# Word-line coupling loss in a two-transistor oxide gain cell

## 1. The cell, the conventions and the result

A two-transistor gain cell stores its data as the potential of one conductor, the storage node. The node joins one source/drain terminal of the write transistor to the gate of the read transistor. The write transistor has its gate on the write word line and its other terminal on the write bit line. To write, the word line is raised, the bit line brings the node to a level $V_0$, and the word line is lowered again. The last part of that fall takes place with the write transistor off, so the node floats while a conductor coupled to it is still moving.

The following conventions hold throughout.

- The write transistor is an n-channel switch with threshold $V_T$. It is on when its gate is more than $V_T$ above the lower of its other two terminals. While on, it ties the node to the bit line.
- The **initial state** is the instant of turn-off. Node and bit line are at $V_0$, and the word line has come down from its high level $V_H$ to $V_0+V_T$.
- In the **final state** the word line has reached its low level $V_L$. The fall after turn-off is $V_s=V_0+V_T-V_L$, taken to be positive.
- The **loss** $\Delta V$ is the initial node potential minus the final one. It is positive when the node drops.
- $C_c$ is the whole capacitance between word line and node with the write transistor off. $C_n$ is the capacitance from the node to all other conductors, including the read transistor's terminals and any added storage capacitor. Those conductors stay at fixed potentials during the fall.

Write $C_\Sigma=C_c+C_n$ for the total node capacitance and $\kappa=C_c/C_\Sigma$ for the coupling ratio. The result to be derived is that a floating node loses

$$\Delta V=\kappa V_s=V_s\,\frac{C_c}{C_c+C_n},\tag{1}$$

and that this loss is at most a budget $V_m>0$ when, and not unless,

$$C_n\ge C_c\left(\frac{V_s}{V_m}-1\right).\tag{2}$$

The first route compares two electrostatic fields and contains no time variable. The second follows the currents in a circuit through the falling edge. Neither uses a result of the other.

## 2. First route: electrostatic reciprocity

### The field problem

Number the conductors so that 1 is the storage node, 2 is the word line, and $j\ge3$ are all the others, among them a grounded enclosure around the cell. A channel that conducts in both states counts as a conductor. A channel that is depleted in both states counts as a dielectric.

The space between the conductors has a permittivity $\varepsilon(\mathbf r)>0$ that may vary with position but does not depend on the field. It may hold a fixed charge density $\rho(\mathbf r)$, which is the same in both states. In each state the potential obeys Poisson's equation,

$$\nabla\cdot(\varepsilon\nabla\phi)=-\rho .$$

Conductor $i$ has a uniform potential $U_i$. By Gauss's law its charge is

$$Q_i=-\oint_{S_i}\varepsilon\,\frac{\partial\phi}{\partial\nu}\,dS,\tag{3}$$

where the normal $\nu$ points from the conductor into the dielectric.

### Field A: the change caused by the word line

Subtract the initial potential from the final one and call the difference $\phi_A$. The fixed charge cancels, so

$$\nabla\cdot(\varepsilon\nabla\phi_A)=0 .$$

The conductor potentials of this field are the changes between the two states:

$$U_1^A=-\Delta V,\qquad U_2^A=-V_s,\qquad U_j^A=0\quad(j\ge3).$$

Its charges are likewise the changes of charge. No charge reaches or leaves a floating node, so $Q_1^A=0$. The other conductors exchange unknown charges with their drivers. The next two steps eliminate those unknowns without solving for $\phi_A$.

### Field B: a test field that defines the capacitances

In the same geometry, with the fixed charge removed, put the node at a test potential $U>0$ and ground every other conductor. The resulting potential $\phi_B$ also obeys $\nabla\cdot(\varepsilon\nabla\phi_B)=0$. Define the capacitances by the charges it induces:

$$C_c=-\frac{Q_2^B}{U},\qquad C_j=-\frac{Q_j^B}{U},\qquad C_n=\sum_{j\ge3}C_j .\tag{4}$$

The field equation is linear, so these ratios do not depend on $U$. By the maximum principle $\phi_B$ lies between 0 and $U$. It therefore cannot decrease on leaving a grounded conductor, and Eq. (3) shows that none of the capacitances is negative. We take $C_c$ and $C_n$ to be positive.

The dielectric holds no charge in this field, and the enclosure bounds it. The divergence theorem then makes the conductor charges add up to zero, which fixes the charge on the node:

$$Q_1^B=-Q_2^B-\sum_{j\ge3}Q_j^B=(C_c+C_n)\,U .\tag{5}$$

### Linking the two fields

Form the vector field

$$\mathbf K=\phi_A\,\varepsilon\nabla\phi_B-\phi_B\,\varepsilon\nabla\phi_A .$$

Both potentials obey the charge-free equation, so the product rule leaves

$$\nabla\cdot\mathbf K=\varepsilon\nabla\phi_A\cdot\nabla\phi_B-\varepsilon\nabla\phi_B\cdot\nabla\phi_A=0 .$$

Integrate this over the dielectric. Interfaces between different dielectrics contribute nothing, because each potential and the normal component of its displacement are continuous there. On a conductor surface each potential is constant and comes out of the integral, and Eq. (3) turns what remains into a charge. The outcome is Green's reciprocity theorem:

$$\sum_i U_i^A\,Q_i^B=\sum_i U_i^B\,Q_i^A .\tag{6}$$

On the right, every conductor except the node has $U_i^B=0$, which removes all the unknown driver charges. The remaining term is $UQ_1^A$, and it vanishes because the node floats. On the left, the terms with $j\ge3$ vanish because those conductors do not move. With Eqs. (4) and (5), the node and word-line terms give

$$(-\Delta V)(C_c+C_n)\,U+(-V_s)(-C_c\,U)=0 .$$

Dividing by $(C_c+C_n)U$ yields

$$\Delta V=V_s\,\frac{C_c}{C_c+C_n},$$

which is Eq. (1). The coupling ratio thus has a geometric meaning: it is the fraction of the node's electric flux that ends on the word line in the test field. One solution of that field supplies both capacitances. The capacitance between the word line and other driven lines appears nowhere in the result.

### The capacitance condition

The requirement $\Delta V\le V_m$ can be multiplied by the positive quantity $(C_c+C_n)/V_m$ without changing its direction:

$$\frac{C_cV_s}{V_m}\le C_c+C_n .$$

Subtracting $C_c$ gives Eq. (2). Each step is reversible, so the condition is necessary and sufficient. The $-1$ in Eq. (2) arises because $C_c$ is itself part of the total capacitance that holds the node. If $V_m\ge V_s$, the right side of Eq. (2) is not positive and any $C_n$ meets the budget.

### A check by direct solution

Let the node be a plate of area $A$ between a word-line plate and a grounded plate, with edge fields omitted. The layer on the word-line side has thickness $d_1$ and permittivity $\varepsilon_1$, and the other layer has $d_2$ and $\varepsilon_2$. Since the node's charge does not change, the change in displacement is the same in both layers. The step $V_s$ then divides in proportion to $d/\varepsilon$:

$$\Delta V=V_s\,\frac{d_2/\varepsilon_2}{d_1/\varepsilon_1+d_2/\varepsilon_2}.$$

Inserting $C_c=\varepsilon_1A/d_1$ and $C_n=\varepsilon_2A/d_2$ into Eq. (1) gives the same expression.

## 3. Second route: the circuit transient

### The node equation

Now describe the cell as a lumped circuit. A constant capacitor $C_c$ joins the node to the word line, and a constant capacitor $C_n$ joins it to fixed potentials. This route does not start from an isolated node. It lets the turned-off transistor conduct, and obtains the floating node as a limit.

Let $t=0$ be the instant of turn-off. Let $u(t)$ and $v(t)$ be the departures of the word line and the node from their potentials at that instant, so that $u(0)=v(0)=0$. The word line falls monotonically, with any shape, and reaches $u(t_f)=-V_s$ at the time $t_f$. The loss is $\Delta V=-v(t_f)$.

The bit line stays at $V_0$, so the voltage from node to bit line is $v$. Write the current from the node through the transistor as $G(t)\,v$, with a bounded conductance $G(t)\ge0$. Here $G$ is the ratio of current to voltage along the transient. It may therefore change as the gate falls, and the transistor need not be linear.

Three currents leave the node: one into each capacitor and one through the transistor. Kirchhoff's current law sets their sum to zero:

$$C_c\,\frac{d(v-u)}{dt}+C_n\,\frac{dv}{dt}+G(t)\,v=0 .\tag{7}$$

Collecting terms and dividing by $C_\Sigma$ gives

$$\frac{dv}{dt}+\frac{G(t)}{C_\Sigma}\,v=\kappa\,\frac{du}{dt}.\tag{8}$$

The slope of the word line drives the node, while the conductance pulls it back toward the bit line.

### Solution for any falling edge

Define the dimensionless accumulated leakage

$$\theta(t)=\frac{1}{C_\Sigma}\int_0^tG(t')\,dt' .$$

Multiplying Eq. (8) by $e^{\theta}$ makes its left side a single derivative:

$$\frac{d}{dt}\left(e^{\theta}v\right)=\kappa\,e^{\theta}\,\frac{du}{dt}.$$

Integrate from 0 to $t$, use $v(0)=0$, and divide by $-e^{\theta(t)}$:

$$-v(t)=\kappa\int_0^t e^{-[\theta(t)-\theta(t')]}\left(-\frac{du}{dt'}\right)dt' .\tag{9}$$

Each small fall of the word line lowers the node by $\kappa$ times that fall. The exponential is the fraction of this contribution that has survived the leakage between $t'$ and $t$.

### Bounds and the floating limit

Put $t=t_f$ in Eq. (9) and write $\theta_f=\theta(t_f)$. Since $G\ge0$, the function $\theta$ does not decrease, and the exponential lies between $e^{-\theta_f}$ and 1. The factor $-du/dt'$ is nowhere negative, and its integral over the edge is $V_s$. Replacing the exponential by its smallest and largest values therefore gives

$$\kappa V_s\,e^{-\theta_f}\le\Delta V\le\kappa V_s .\tag{10}$$

As the leakage goes to zero, $\theta_f\to0$ and the two bounds meet at

$$\Delta V=\kappa V_s=V_s\,\frac{C_c}{C_c+C_n}.$$

This is Eq. (1) again. The shape and duration of the edge have dropped out, so a slower fall after turn-off does not reduce the loss of a floating node.

### The capacitance condition

The upper bound in Eq. (10) keeps the loss within the budget whenever $\kappa V_s\le V_m$. Since $1/\kappa=1+C_n/C_c$, this reads

$$1+\frac{C_n}{C_c}\ge\frac{V_s}{V_m},$$

which rearranges to Eq. (2). The condition is thus sufficient for any leakage back to the bit line.

Conversely, if $\Delta V\le V_m$, the lower bound requires $\kappa V_se^{-\theta_f}\le V_m$, or

$$C_n\ge C_c\left(\frac{V_s\,e^{-\theta_f}}{V_m}-1\right).$$

For $\theta_f\to0$ this becomes Eq. (2), so the condition is also necessary for a floating node.

### A criterion for a floating node

By Eq. (10), the loss falls short of $\kappa V_s$ by a fraction no larger than $1-e^{-\theta_f}$, which in turn is no larger than $\theta_f$. If $G(t)$ does not exceed $G_{\max}$, then $\theta_f\le G_{\max}t_f/C_\Sigma$. Equation (1) therefore holds to within a chosen fraction $\eta$ provided that

$$G_{\max}\le\eta\,\frac{C_\Sigma}{t_f}.\tag{11}$$

For a linear ramp $u=-V_st/t_f$ and a constant $G$, the integral in Eq. (9) is elementary. With the time constant $\tau=C_\Sigma/G$,

$$v(t)=-\kappa V_s\,\frac{\tau}{t_f}\left(1-e^{-t/\tau}\right),\qquad 0\le t\le t_f .$$

Here $\theta_f=t_f/\tau$, and the loss at the end of the ramp is

$$\Delta V=\kappa V_s\,\frac{1-e^{-\theta_f}}{\theta_f}.\tag{12}$$

The table compares this loss with the lower bound of Eq. (10). In each row it lies between that bound and the floating-node value, which is 1 on this scale.

| $\theta_f=t_f/\tau$ | $\Delta V/(\kappa V_s)$ for the ramp | Lower bound $e^{-\theta_f}$ |
|---|---|---|
| 0.01 | 0.995 | 0.990 |
| 0.1 | 0.952 | 0.905 |
| 1 | 0.632 | 0.368 |

## 4. What each route assumes

### Premises common to both

Both routes take the node to be one equipotential conductor that starts at $V_0$. Both hold every other conductor except the word line at a fixed potential, and both take the capacitances to be constant. Both count the loss from the instant of turn-off, and let neither the write channel nor traps release charge onto the node afterward. Both rest on conservation of charge, the first as the constraint $Q_1^A=0$ and the second as Kirchhoff's current law.

The two routes also mean the same thing by $C_c$ and $C_n$. Raising the circuit's node to $U$ with everything else grounded puts a charge $-C_cU$ on the word line and $-C_nU$ on the remaining conductors, which reproduces the definitions in Eq. (4).

Finally, both assume that the write transistor stays off, and the solution is consistent with this. For a floating node, Eq. (9) gives $v=\kappa u$, so the node is the lower of the two channel terminals. The gate-to-node voltage is then

$$V_T+u-v=V_T+(1-\kappa)\,u ,$$

which is below $V_T$ for $u<0$ because $\kappa<1$.

### Premises that differ

| Aspect | Reciprocity route | Transient route |
|---|---|---|
| Description | Conductors of any shape in a grounded enclosure | Lumped circuit with one free node |
| Capacitances | Defined by the test field in linear dielectrics | Taken as given circuit elements |
| Time | Electrostatic equilibrium in the two end states | Circuit law valid throughout the edge |
| Word-line waveform | Any path between the end values | Differentiable, and monotonic for Eq. (10) |
| Node isolation | No net charge transferred | Conductance $G(t)\ge0$ to a bit line at $V_0$; Eq. (1) is the limit $\theta_f\to0$ |
| Fixed charge | Any distribution, equal in both states | Contributes no current |

Each route allows one of the common premises to be relaxed in a direct way.

### Reciprocity with moving lines and injected charge

Let each other conductor change by $\delta U_j$, and let a charge $\delta Q$ arrive on the node after turn-off. Field A now has $U_j^A=\delta U_j$ and $Q_1^A=\delta Q$, while field B is unchanged. Equation (6) becomes

$$-\Delta V\,C_\Sigma U+V_sC_cU-\sum_{j\ge3}C_j\,\delta U_j\,U=U\,\delta Q ,$$

so that

$$\Delta V=\frac{C_cV_s-\sum_{j\ge3}C_j\,\delta U_j-\delta Q}{C_\Sigma}.\tag{13}$$

A second line that falls adds to the loss. One that rises subtracts from it, and cancels the word-line term when $C_j\,\delta U_j=C_cV_s$.

If the other lines stay fixed and $N$ electrons arrive from the write channel, then $\delta Q=-Ne$, where $e$ is the elementary charge. The budget then requires

$$C_n\ge C_c\left(\frac{V_s}{V_m}-1\right)+\frac{Ne}{V_m}.\tag{14}$$

### The transient with a voltage-dependent capacitance

Let the read transistor's gate make $C_n$ a function of the node potential $V$. Define $C_n(V)>0$ as the differential capacitance, the derivative of the stored charge with respect to $V$. Equation (7) then holds with $C_n(V_0+v)$ in place of the constant. With $G=0$ and $C_c$ still constant, integration over the edge gives

$$C_c\,(V_s-\Delta V)=\int_{V_0-\Delta V}^{V_0}C_n(V)\,dV .$$

The left side decreases with $\Delta V$ and the right side increases, so there is one solution. That solution is at most $V_m$ when, and not unless, the right side is at least as large as the left at $\Delta V=V_m$. Dividing this comparison by $V_m$ gives

$$\frac{1}{V_m}\int_{V_0-V_m}^{V_0}C_n(V)\,dV\ge C_c\left(\frac{V_s}{V_m}-1\right).\tag{15}$$

Equation (2) therefore keeps its form, with $C_n$ read as the mean differential capacitance over the window of width $V_m$ just below the written level.

## 5. Sizing a multilevel cell

### The model

Consider a multilevel InGaZnO cell that permits a disturbance of 20 mV. We represent it by a model with the assumed parameters below. All results in this section belong to that model and are not properties of InGaZnO.

| Assumed parameter | Value |
|---|---|
| Lowest of four equally spaced levels | 0.4 V |
| Level spacing | 0.2 V |
| Write threshold $V_T$ | 0.3 V |
| Word-line high level $V_H$ | 1.5 V |
| Word-line low level $V_L$ | −0.5 V |
| Word-line coupling $C_c$ | 0.03 fF |
| $C_n$ without an added capacitor | 0.5 fF |

The high level exceeds $V_0+V_T$ for all four levels, so the switch can write each of them. Because $V_s=V_0+V_T-V_L$ grows with $V_0$, the top level turns off earliest in the fall and suffers the largest loss. It sets the design value $V_s$ = 1.80 V, which is less than the full word-line swing of 2 V.

Equation (2) then requires $C_n/C_c$ to be at least 89, so the minimum $C_n$ is 2.67 fF. At that minimum the coupling ratio is 1.11 %, against 5.66 % for the cell without an added capacitor. Equation (1) gives the following losses.

| Written level $V_0$ (V) | $V_s$ (V) | Loss without added capacitor (mV) | Loss at minimum $C_n$ (mV) |
|---|---|---|---|
| 0.400 | 1.20 | 67.9 | 13.3 |
| 0.600 | 1.40 | 79.2 | 15.6 |
| 0.800 | 1.60 | 90.6 | 17.8 |
| 1 | 1.80 | 102 | 20 |

Without the added capacitor all four levels exceed the budget. At the minimum $C_n$ the top level reaches it and the others lie within it.

### Meeting the budget

**Add capacitance.** The node needs a further 2.17 fF. Take a parallel-plate capacitor with an assumed relative permittivity $\varepsilon_r$ of 20 and an assumed thickness $d$ of 5 nm, with edge fields omitted. From $C=\varepsilon_r\varepsilon_0A/d$, its area equals that of a square of side 248 nm.

**Reduce the coupling.** Solved for $C_c$, Eq. (2) reads $C_c\le C_nV_m/(V_s-V_m)$ for $V_s>V_m$. With $C_n$ left at 0.5 fF, the coupling must be at most 0.00562 fF.

**Reduce the fall.** Solved for $V_s$, it reads $V_s\le V_m(1+C_n/C_c)$, which is 0.353 V for the unmodified cell. At the top level this would need a word-line low level of at least 0.947 V. The lowest level, however, turns off at 0.700 V, which is below that value. Raising $V_L$ alone therefore cannot meet the budget in this model.

For the cell with minimum $C_n$, take an assumed fall time after turn-off of 1 ns. By Eq. (11), the floating-node loss is then correct to within 1 % if the off conductance stays at or below 27 nS. If an assumed 20 electrons also reach the node after turn-off, Eq. (14) raises the minimum $C_n$ to 2.83 fF.

### Offset and compression of the levels

Inserting $V_s=V_0+V_T-V_L$ into Eq. (1) gives the stored potential

$$V_0-\Delta V=(1-\kappa)\,V_0-\kappa\,(V_T-V_L).\tag{16}$$

The second term is an offset common to all levels. The first multiplies every level spacing by $1-\kappa$. In the unmodified cell the spacing shrinks to 189 mV, and at the minimum $C_n$ it is 198 mV.

Suppose instead that the read references are lowered by the average of the largest and smallest losses, and that the budget applies to the remaining error. If the written levels span a range $W$, the losses span $\kappa W$, and the largest remaining error is $\kappa W/2$. The steps that led to Eq. (2) now give

$$C_n\ge C_c\left(\frac{W}{2V_m}-1\right).\tag{17}$$

For the model's span of 0.600 V this minimum is 0.420 fF. The unmodified cell satisfies it, with a largest remaining error of 17.0 mV. The same cell thus meets a budget of 20 mV measured from shifted references, but needs $C_n$ of at least 2.67 fF when that budget is measured from the written level.

The capacitance $C_n$ is varied in the figure, which shows the losses of the top and lowest levels and the error $\kappa W/2$ left with shifted references, at fixed $C_c$ = 0.03 fF, $V_T$ = 0.3 V and $V_L$ = −0.5 V. All three are proportional to $\kappa$ and so run parallel on the logarithmic axes. The top-level loss falls to the 20 mV budget only at 2.67 fF, whereas the error with shifted references reaches it already at 0.420 fF.

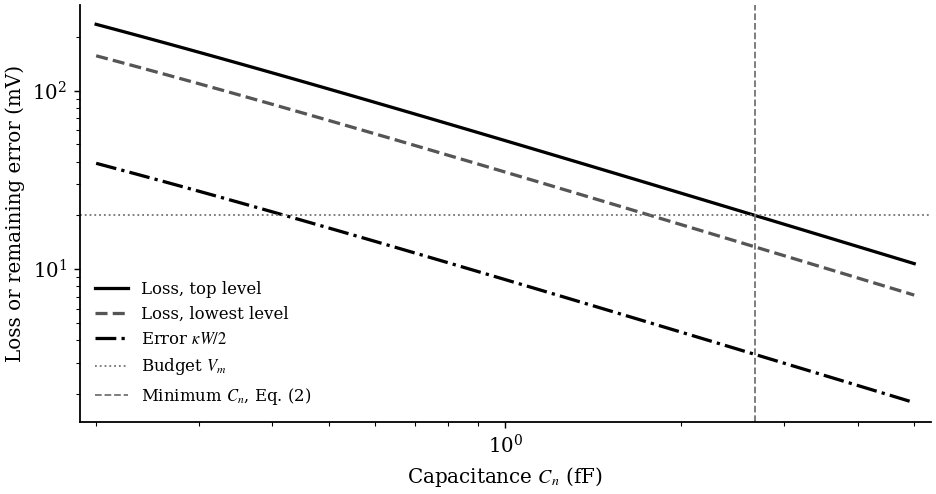

